# How do repeated Landau–Zener crossings add up in a strongly driven flux qubit?

A strong periodic drive sweeps a two-level system through an avoided crossing twice per period, and each passage changes the adiabatic level with probability $p$. How do I combine the amplitudes of many passages, and what is the upper-level population after $n$ periods? I would also like to know when the transfer can be complete, and to see numbers for a Nb persistent-current qubit.

## Answer

Assign one unitary matrix to each crossing and one phase matrix to each interval, multiply them over a period, and take the $n$th power. The seven problems below do this in order.

**Conventions.** With Pauli matrices $\sigma_x,\sigma_y,\sigma_z$ in the diabatic basis $|\uparrow\rangle,|\downarrow\rangle$, take

$$H=\tfrac12\left[\varepsilon(t)\,\sigma_z+\Delta\,\sigma_x\right],\qquad \varepsilon(t)=\varepsilon_0+A\cos\omega t,$$

where $\Delta>0$, $A>|\varepsilon_0|$ and the period is $T=2\pi/\omega$. The bias $\varepsilon$ passes downward through zero at $t_1=\omega^{-1}\arccos(-\varepsilon_0/A)$ and upward at $T-t_1$. Both crossings have the sweep rate

$$v=|\dot\varepsilon|=\omega\sqrt{A^2-\varepsilon_0^2}.$$

**Premises** (the adiabatic-impulse model):

1. The evolution is unitary and starts in the lower adiabatic level at $t=0$.
2. The crossing time $\tau=\max(\Delta/v,\sqrt{\hbar/v})$ is short compared with the intervals between crossings. Each crossing is replaced by an instantaneous step, with the matrix of an infinite linear sweep of rate $v$.
3. Between crossings the coupling of the adiabatic levels is dropped.

### Problem 1. The phase matrix

*Transform to the adiabatic basis and find the propagator between crossings.*

**Solution.** Put $E=\sqrt{\varepsilon^2+\Delta^2}$, $\cos\theta=\varepsilon/E$ and $\sin\theta=\Delta/E$, with $0<\theta<\pi$. The eigenvectors for the energies $+E/2$ and $-E/2$ are the first and second columns of

$$R(\theta)=\begin{pmatrix}\cos\frac\theta2&-\sin\frac\theta2\\ \sin\frac\theta2&\cos\frac\theta2\end{pmatrix}.$$

Write $\psi=Rb$ with $b=(b_+,b_-)^{\mathsf T}$, so that index 1 denotes the upper level. Since $R^{\mathsf T}\dot R=-i\dot\theta\sigma_y/2$, the Schrödinger equation becomes

$$i\hbar\dot b=\left(\frac E2\sigma_z-\frac{\hbar\dot\theta}{2}\sigma_y\right)b,\qquad \dot\theta=-\frac{\Delta\,\dot\varepsilon}{E^2}.$$

The $\sigma_y$ term is the non-adiabatic coupling. Dropping it by premise 3 leaves the propagator

$$U(\chi)=\begin{pmatrix}e^{-i\chi}&0\\0&e^{i\chi}\end{pmatrix},\qquad \chi=\frac1{2\hbar}\int E\,dt.$$

### Problem 2. The crossing matrices

*Construct the matrices of the upward and downward crossings from the Landau–Zener solution.*

That solution holds for $\varepsilon=vt$ with $t$ running from $-\infty$ to $\infty$. With the phases $\chi$ counted up to and onward from $t=0$, the amplitude for staying in the upper level is $\sqrt{1-p}\,e^{-i\phi_S}$. The amplitude for changing level is real, with modulus $\sqrt p$. Here

$$p=e^{-2\pi\delta},\qquad \delta=\frac{\Delta^2}{4\hbar v},\qquad \phi_S=\frac\pi4+\delta(\ln\delta-1)+\arg\Gamma(1-i\delta),$$

and $\phi_S$ is the Stokes phase.

**Solution.** The generator in Problem 1 is Hermitian and traceless, so the crossing matrix $N$ belongs to SU(2). Hence $N_{22}=N_{11}^*$ and $N_{21}=-N_{12}^*$, which leaves one sign open.

The off-diagonal element is continuous in $\delta$ and does not vanish, so the sudden limit $\delta\to0$ fixes that sign. In this limit $\psi$ stays unchanged while $\theta$ falls from $\pi$ to $0$, giving $N\to R(0)^{\mathsf T}R(\pi)=R(\pi)$. The upward crossing is therefore

$$N=\begin{pmatrix}\sqrt{1-p}\,e^{-i\phi_S}&-\sqrt p\\ \sqrt p&\sqrt{1-p}\,e^{i\phi_S}\end{pmatrix}.$$

A downward sweep has the same $E(t)$ and the opposite $\dot\theta$. Conjugation by $\sigma_z$ reverses $\sigma_y$ and preserves $\sigma_z$, so the downward crossing is $\sigma_zN\sigma_z=N^{\mathsf T}$.

### Problem 3. One period

*Find the matrix $M$ that carries $b(0)$ into $b(T)$.*

**Solution.** The bias is symmetric about $t=0$ and about $t=T/2$. The phases gathered over a whole interval of positive bias and a whole interval of negative bias are therefore

$$\chi_1=\frac1\hbar\int_0^{t_1}E\,dt,\qquad \chi_2=\frac1\hbar\int_{t_1}^{T/2}E\,dt.$$

The period starts and ends in the middle of a positive interval. With the earliest factor on the right,

$$M=U(\chi_1/2)\,N\,U(\chi_2)\,N^{\mathsf T}\,U(\chi_1/2).$$

The product of the three middle factors has the first row

$$\left((1-p)e^{-i(\chi_2+2\phi_S)}+p\,e^{i\chi_2},\quad \sqrt{p(1-p)}\left[e^{-i(\chi_2+\phi_S)}-e^{i(\chi_2+\phi_S)}\right]\right).$$

The outer factors multiply the first entry by $e^{-i\chi_1}$ and leave the second unchanged:

$$M_{11}=(1-p)\,e^{-i(\chi_1+\chi_2+2\phi_S)}+p\,e^{-i(\chi_1-\chi_2)},$$

$$M_{12}=-2i\sqrt{p(1-p)}\,\sin(\chi_2+\phi_S).$$

As a product of SU(2) matrices, $M$ has $M_{22}=M_{11}^*$, $M_{21}=-M_{12}^*$ and $|M_{11}|^2+|M_{12}|^2=1$.

One period thus excites the system with probability $4p(1-p)\sin^2(\chi_2+\phi_S)$. The two interfering paths change level at the first and at the second crossing respectively.

### Problem 4. Many periods

*Find the upper-level population $P_n$ after $n$ periods.*

**Solution.** Since $\det M=1$ and $\operatorname{tr}M=2\operatorname{Re}M_{11}$, the eigenvalues of $M$ are $e^{\pm i\zeta}$ with $\cos\zeta=\operatorname{Re}M_{11}$ and $0\le\zeta\le\pi$. The Cayley–Hamilton theorem gives

$$M^2=2\cos\zeta\,M-\mathbb 1.$$

For $\sin\zeta\ne0$ it follows that

$$M^n=\frac{\sin n\zeta}{\sin\zeta}\,M-\frac{\sin(n-1)\zeta}{\sin\zeta}\,\mathbb 1.$$

This is true for $n=1$. Multiplying it by $M$ and using $2\cos\zeta\sin n\zeta-\sin(n-1)\zeta=\sin(n+1)\zeta$ carries it from $n$ to $n+1$.

The initial state is $b=(0,1)^{\mathsf T}$, so $P_n=|(M^n)_{12}|^2$. The unit matrix contributes nothing to this element, and

$$\boxed{P_n=|M_{12}|^2\,\frac{\sin^2 n\zeta}{\sin^2\zeta},\qquad \cos\zeta=\operatorname{Re}M_{11}.}$$

If $\sin\zeta=0$, then $M=\pm\mathbb 1$ and $P_n=0$.

### Problem 5. Full resonance

*When does the oscillation of $P_n$ have unit amplitude?*

**Solution.** Unitarity gives $\sin^2\zeta=|M_{12}|^2+(\operatorname{Im}M_{11})^2$, so

$$P_n=W\sin^2n\zeta,\qquad W=\frac{|M_{12}|^2}{|M_{12}|^2+(\operatorname{Im}M_{11})^2}.$$

Full resonance, $W=1$, therefore occurs if and only if

$$\boxed{\operatorname{Im}M_{11}=0\quad\text{and}\quad M_{12}\ne0.}$$

By Problem 3 the first condition reads

$$(1-p)\sin(\chi_1+\chi_2+2\phi_S)+p\sin(\chi_1-\chi_2)=0.$$

The second requires that $\chi_2+\phi_S$ is not a multiple of $\pi$. At such a multiple the two paths cancel within each period, and $P_n=0$ for every $n$.

At full resonance $P_n=\sin^2n\zeta'$ with $\zeta'=\arcsin|M_{12}|$. The integer $n_*$ nearest to $\pi/(2\zeta')$ satisfies $|n_*\zeta'-\pi/2|\le\zeta'/2$, so $P_{n_*}\ge\cos^2(\zeta'/2)$.

### Problem 6. Fast passage

*Locate the resonances as $\Delta\to0$ at fixed $A$, $\varepsilon_0$ and $\omega$.*

**Solution.** In this limit $p\to1$, $\phi_S\to\pi/4$ and $E\to|\varepsilon|$. The phase integrals become

$$\chi_1-\chi_2\to\frac1\hbar\int_0^{T/2}\varepsilon\,dt=\frac{\pi\varepsilon_0}{\hbar\omega},$$

$$\chi_2\to\chi_2^{(0)}=\frac{\sqrt{A^2-\varepsilon_0^2}-\varepsilon_0\arccos(\varepsilon_0/A)}{\hbar\omega}.$$

Hence $\operatorname{Im}M_{11}\to-\sin(\pi\varepsilon_0/\hbar\omega)$, and the resonances approach the multiphoton positions $\varepsilon_0=k\hbar\omega$ with integer $k$. To leading order in $\Delta$,

$$|M_{12}|\simeq2\sqrt{2\pi\delta}\,\left|\sin\left(\chi_2^{(0)}+\frac\pi4\right)\right|.$$

The static bias thus selects the resonance, and the drive amplitude modulates the speed of the transfer through $\chi_2^{(0)}$.

### Problem 7. The Nb persistent-current qubit

Model the Nb loop by two states with circulating currents $\pm I_p$ and a tunnel splitting $\Delta$. An applied flux $\Phi$ sets the bias $\varepsilon=2I_p(\Phi-\Phi_0/2)$, where $\Phi_0=h/2e$. The values $I_p$ = 200 nA and $\Delta/h$ = 0.2 GHz are assumed, so the numbers below belong to this model.

Drive it with $\Phi=\Phi_{\rm dc}+\Phi_{\rm rf}\cos\omega t$, where $\omega/2\pi$ = 1 GHz and $\Phi_{\rm rf}/\Phi_0$ = 0.01.

*(a) Find the resonance with $k$ = 4 and the time needed for inversion. (b) Compare with the biases $\varepsilon_0/h$ = 4.05 GHz and 4.5 GHz. (c) Find the next larger amplitude at which the transfer stops. (d) Check $\zeta$ at resonance against the Schrödinger equation.*

**Solution.** (a) The amplitude $A=2I_p\Phi_{\rm rf}$ corresponds to $A/h$ = 12.48 GHz. Solving the resonance condition of Problem 5, with $\chi_1$ and $\chi_2$ integrated numerically, gives $\varepsilon_0/h$ = 3.9993 GHz. This lies 0.72 MHz below the fast-passage position and requires $\Phi_{\rm dc}/\Phi_0-1/2$ = 0.00320.

There $\delta$ = 8.46 × 10⁻⁴, and the ratio of $\tau$ to the shorter interval between crossings is 0.12. The angle $\zeta'=\zeta$ = 0.1423 gives $n_*$ = 11, an inversion time of 11.0 ns.

At the times $nT$ the upper level has weight $\cos^2(\theta/2)$ = 0.99996 in $|\uparrow\rangle$, and the lower level has the same weight in $|\downarrow\rangle$. The inversion therefore reverses the circulating current.

(b) The formulas of Problems 2 to 5 give the following values, with angles in radians and the same $n_*$ in every column.

| $\varepsilon_0/h$ (GHz) | 3.9993 | 4.05 | 4.5 |
|---|---|---|---|
| $p$ | 0.99470 | 0.99469 | 0.99462 |
| $\phi_S$ | 0.7791 | 0.7790 | 0.7790 |
| $\chi_1$ | 19.4214 | 19.5177 | 20.3820 |
| $\chi_2$ | 6.8573 | 6.7942 | 6.2448 |
| $\lvert M_{12}\rvert$ | 0.1418 | 0.1396 | 0.0987 |
| $\operatorname{Im}M_{11}$ | 0 | -0.1577 | -0.9951 |
| $\zeta$ | 0.1423 | 0.2122 | 1.5762 |
| $W$ | 1 | 0.439 | 0.00975 |
| $P_{n_*}$ | 0.99996 | 0.229 | 0.00971 |

A single period at resonance excites the qubit with probability 0.0201, while $n_*$ periods invert it with the probability in the last row. A detuning of 51 MHz already keeps $P_n$ below one half for every $n$.

How does the population build up from period to period at these three biases? The plot shows $P_n=W\sin^2n\zeta$ for $\Delta/h$ = 0.2 GHz, $\omega/2\pi$ = 1 GHz and $A/h$ = 12.48 GHz, with smooth curves joining the values at integer $n$. At resonance the small amplitudes of successive periods add up to inversion at $n_*$ = 11, whereas at $\varepsilon_0/h$ = 4.05 GHz the oscillation is faster and reaches only $W$ = 0.439, and at 4.5 GHz the population never exceeds 0.00975.

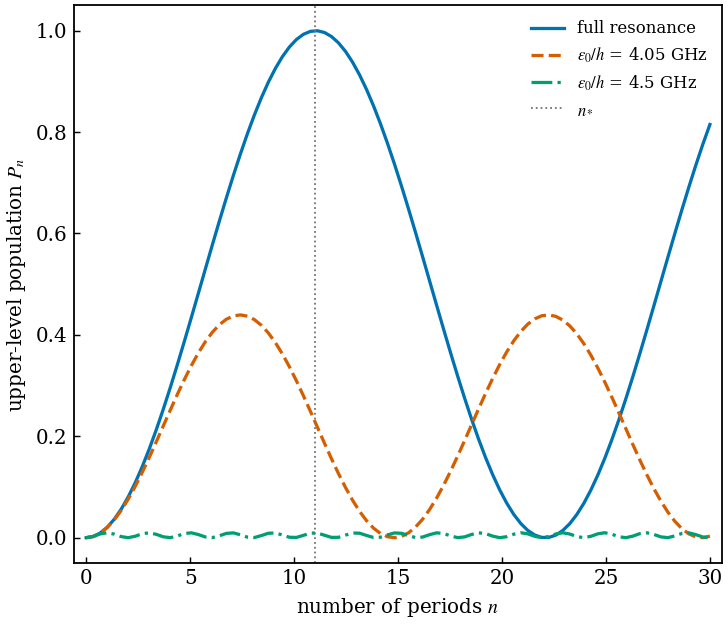

(c) At the resonant bias $\chi_2+\phi_S$ = 7.636, between $2\pi$ and $3\pi$. Raising the amplitude at this bias brings it to $3\pi$ at $\Phi_{\rm rf}/\Phi_0$ = 0.01150. There $M_{12}=0$, and the stronger drive leaves the qubit in its lower level after every period.

(d) Insert the Floquet form $\psi=e^{-i\eta t/\hbar}\sum_m u_m e^{im\omega t}$, with two-component vectors $u_m$, into the Schrödinger equation for $H$. Equating Fourier components gives

$$\eta\,u_m=\left(m\hbar\omega+\tfrac12\varepsilon_0\sigma_z+\tfrac12\Delta\sigma_x\right)u_m+\tfrac14A\,\sigma_z\,(u_{m-1}+u_{m+1}).$$

This solution gains the factor $e^{-i\eta T/\hbar}$ per period, so $\cos\zeta=\cos(\eta T/\hbar)$, without use of premises 2 and 3. For the drive and bias of part (a), truncation to $|m|\le20$ and the smallest positive eigenvalue $\eta$ give $\zeta$ = 0.1417. The transfer-matrix value 0.1423 agrees with it to within one percent.